Radial resistivity error from an uneven solute layer

A crystal grows at speed v from a melt that contains one dopant. The following premises and symbols hold in all the problems.

• At each radius r, solute moves along the growth axis alone. Lateral diffusion in the melt and all diffusion in the solid are left out.
• Next to the interface lies a melt layer of thickness b(r), in which solute moves by diffusion, with constant coefficient D, and by the growth motion. Beyond it the melt is mixed and has the bulk concentration C_b, the same at every radius.
• The state is steady. Crystal and melt have equal densities, and v is the same at every radius.
• At the interface the solid concentration is C_s = k C(0), with a constant equilibrium segregation coefficient k > 0. Concentrations are numbers of atoms per volume.

The effective segregation coefficient is k_eff = C_s/C_b, and the dimensionless layer thickness is Δ = vb/D. These are the premises of the Burton–Prim–Slichter model, applied separately at each radius.

Problem 1. The solute layer

Find the concentration C(z) in the layer and the effective segregation coefficient. The coordinate z runs from the interface, z = 0, into the melt, in the frame that moves with the interface.

Solution. In this frame crystal and melt both move towards negative z at speed v. The solute flux along +z is −D dC/dz − vC in the layer and −vC_s in the crystal. In the steady state the two are equal:

D dC/dz + vC = vC_s.

The difference C − C_s therefore obeys d(C − C_s)/dz = −(v/D)(C − C_s) and is an exponential. The condition C(b) = C_b fixes its prefactor:

C(z) = C_s + (C_b − C_s) exp[v(b − z)/D].

At z = 0 the concentration must equal C_s/k. Hence

C_s/k = C_s + (C_b − C_s) e^Δ.

Division by C_s e^Δ, with C_b/C_s = 1/k_eff, gives

1/k_eff − 1 = (1/k − 1) e^(−Δ),

or, solved for the coefficient,

k_eff = k/[k + (1 − k) e^(−Δ)].

For Δ → 0 this tends to k, and for Δ → ∞ it tends to 1. Since e^(−Δ) is positive, the form with reciprocals shows that k_eff lies below 1 if k < 1 and above 1 if k > 1.

Problem 2. Response of the segregation coefficient

The layer thickness changes from b to b + db, while v, D and k stay fixed. Find the relative change of k_eff to first order in db.

Solution. Take the differential of 1/k_eff − 1 = (1/k − 1) e^(−Δ). The left side gives −dk_eff/k_eff². The right side gives −(1/k − 1) e^(−Δ) dΔ, which by the same equation is −(1/k_eff − 1) dΔ. Therefore

dk_eff/k_eff² = (1/k_eff − 1) dΔ.

Multiplication by k_eff yields

dk_eff/k_eff = (1 − k_eff) dΔ = (1 − k_eff)(v/D) db.

The factor 1 − k_eff contains the effective coefficient at the layer thickness about which the change is made. For k < 1 a thicker layer raises k_eff: the rejected solute accumulates more strongly at the interface, and the crystal takes up the fraction k of that higher concentration.

Problem 3. From concentration to resistivity

The dopant is a fully ionised donor, no other dopant is present, and holes carry no current. The electron mobility μ is constant. Find the relative change of resistivity between two radii whose layer thicknesses differ by db.

Solution. Under these premises the electron concentration equals C_s, and with the elementary charge q

ρ = 1/(qμC_s) = 1/(qμ k_eff C_b).

The bulk concentration C_b is the same at both radii, and so are q and μ. The logarithm of ρ then changes by the negative of the change in ln k_eff. With the result of Problem 2,

dρ/ρ = −(1 − k_eff)(v/D) db.

This is the radial resistivity error to first order in db. For k < 1 the resistivity is lower where the layer is thicker. For k > 1 the factor 1 − k_eff is negative, and the resistivity is higher there.

Problem 4. A finite change of thickness

The layer has thickness b₀ at the centre of the crystal and b₀ + δb at the edge. Let k₀ be the effective coefficient at the centre and ρ₀ the resistivity there. Find the edge resistivity without expanding in δb, and bound the error of the first-order formula for k < 1 and δb > 0.

Solution. Write δ = v δb/D. By Problem 3 the ratio of resistivities is the inverse ratio of effective coefficients. At the edge, Problem 1 gives

1/k_eff = 1 + (1/k − 1) e^(−Δ₀) e^(−δ) = 1 + (1/k₀ − 1) e^(−δ),

where Δ₀ = vb₀/D. Multiplication by k₀ gives

ρ/ρ₀ = k₀ + (1 − k₀) e^(−δ),

and the relative change is

(ρ − ρ₀)/ρ₀ = −(1 − k₀)(1 − e^(−δ)).

Its first-order term is −(1 − k₀)δ, in agreement with Problem 3. For δ > 0 the exponential satisfies

0 < e^(−δ) − 1 + δ < δ²/2.

The finite change therefore lies above the first-order value by less than (1 − k₀)δ²/2. The first-order formula overstates the fall in resistivity, and this bound says by how much at most.

The finite formula can also be inverted. If the resistivity may fall by at most the fraction t from centre to edge, with t < 1 − k₀, then the largest permitted increase of the layer thickness is

δb_max = −(D/v) ln[1 − t/(1 − k₀)].

Problem 5. What slow growth does

Let 0 < k < 1. The layer thickness b and its small relative variation db/b are held fixed while the growth speed v is varied. Find how the resistivity error depends on v, and find the speed at which its magnitude is largest.

Solution. Since (v/D) db = Δ db/b, the result of Problem 3 reads

dρ/ρ = −S db/b, with S = Δ(1 − k_eff).

Put a = k/(1 − k). Problem 1 then gives 1 − k_eff = 1/(1 + a e^Δ), so that

S = Δ/(1 + a e^Δ).

Expansion about Δ = 0 gives

S = (1 − k)Δ − k(1 − k)Δ² + O(Δ³).

In the limit of slow growth the error is thus proportional to v, and the equilibrium coefficient k takes the place of k_eff. Because k_eff > k for Δ > 0, the leading term (1 − k)Δ is also an upper bound on S.

The derivative of S is

dS/dΔ = [1 − (Δ − 1) a e^Δ]/(1 + a e^Δ)².

The function (Δ − 1) e^Δ has the derivative Δ e^Δ, which is positive for Δ > 0, and it rises from −1 without limit. The numerator therefore changes sign once, from positive to negative, at the point Δ_m where (Δ_m − 1) e^(Δ_m) = 1/a. Division by e turns this into

(Δ_m − 1) e^(Δ_m − 1) = (1 − k)/(ke),

which is solved by the principal branch W of the Lambert function:

Δ_m = 1 + W[(1 − k)/(ke)].

At the maximum a e^(Δ_m) = 1/(Δ_m − 1), and hence S_m = Δ_m − 1. The corresponding speed is v_m = DΔ_m/b. Below v_m, slower growth reduces the resistivity error; above v_m, slower growth increases it.

The plot below shows S and its slow-growth form (1 − k)Δ against Δ, which is proportional to v at fixed b and D, for an assumed coefficient k = 0.023. The two curves merge as Δ → 0, while at larger Δ the full S falls below the straight line, passes through its maximum at Δ_m = 3.04 and decreases.

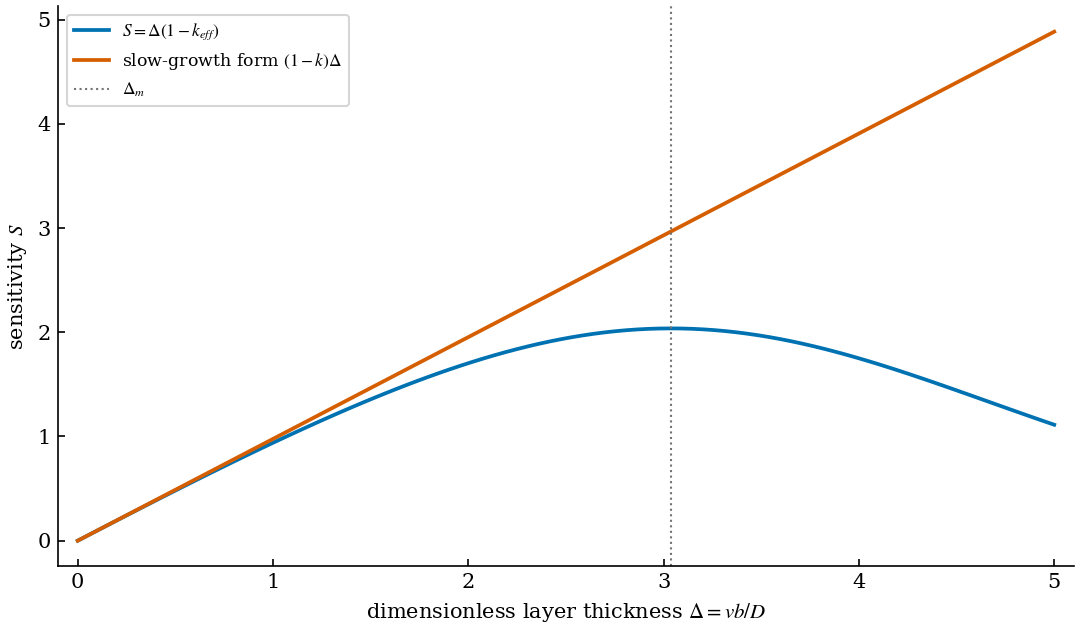

Problem 6. Antimony-doped silicon at slow growth

A model of antimony-doped silicon in float-zone growth has the assumed values k = 0.023, D = 1.5 × 10⁻⁴ cm²/s and μ = 1300 cm²/(V s). The layer thickness is assumed to be 200 µm at the centre and 240 µm at the edge. The growth speed is 8 µm/s, and the bulk melt contains 2 × 10¹⁶ antimony atoms per cm³. Find the resistivity at centre and edge, compare the relative change with the first-order formula, and find the increase in layer thickness that keeps the fall in resistivity within 1 %.

Solution. At the centre the dimensionless thickness is

Δ₀ = vb₀/D = 0.107.

Problem 1 then gives

k₀ = 0.0255.

The crystal at the centre contains k₀C_b = 5.10 × 10¹⁴ antimony atoms per cm³, and its resistivity is

ρ₀ = 1/(qμk₀C_b) = 9.406 Ω cm.

The layer at the edge is thicker by δb = 40 µm, so that δ = v δb/D = 0.0213. The three forms of the resistivity error are as follows.

• First order, Problem 3: −(1 − k₀)δ = −2.079 %.
• Finite change, Problem 4: −(1 − k₀)(1 − e^(−δ)) = −2.057 %.
• Slow-growth form, Problem 5, with k in place of k₀: −(1 − k)δ = −2.084 %.

The edge resistivity from the finite change is 9.212 Ω cm. The first-order value differs from the finite change by 0.022 percentage points, which is within the bound (1 − k₀)δ²/2 = 0.022 percentage points from Problem 4.

For a permitted fall of t = 1 %, the inverted formula gives

δb_max = 19.3 µm.

This is less than the assumed increase from centre to edge, so the layer must be made more even, or the growth speed changed, to meet the tolerance.

Problem 5 shows in which direction to change the speed. For the assumed k the largest sensitivity occurs at Δ_m = 3.04, which for the layer at the centre corresponds to v_m = 228 µm/s. The given speed lies below v_m. With the layer thicknesses held fixed, slower growth therefore reduces the resistivity error of this model, and in the limit v → 0 the error vanishes in proportion to v:

dρ/ρ → −(1 − k)(v/D) db.

At the given speed the full first-order result applies with the effective coefficient at the centre:

dρ/ρ = −(1 − k₀)(v/D) db.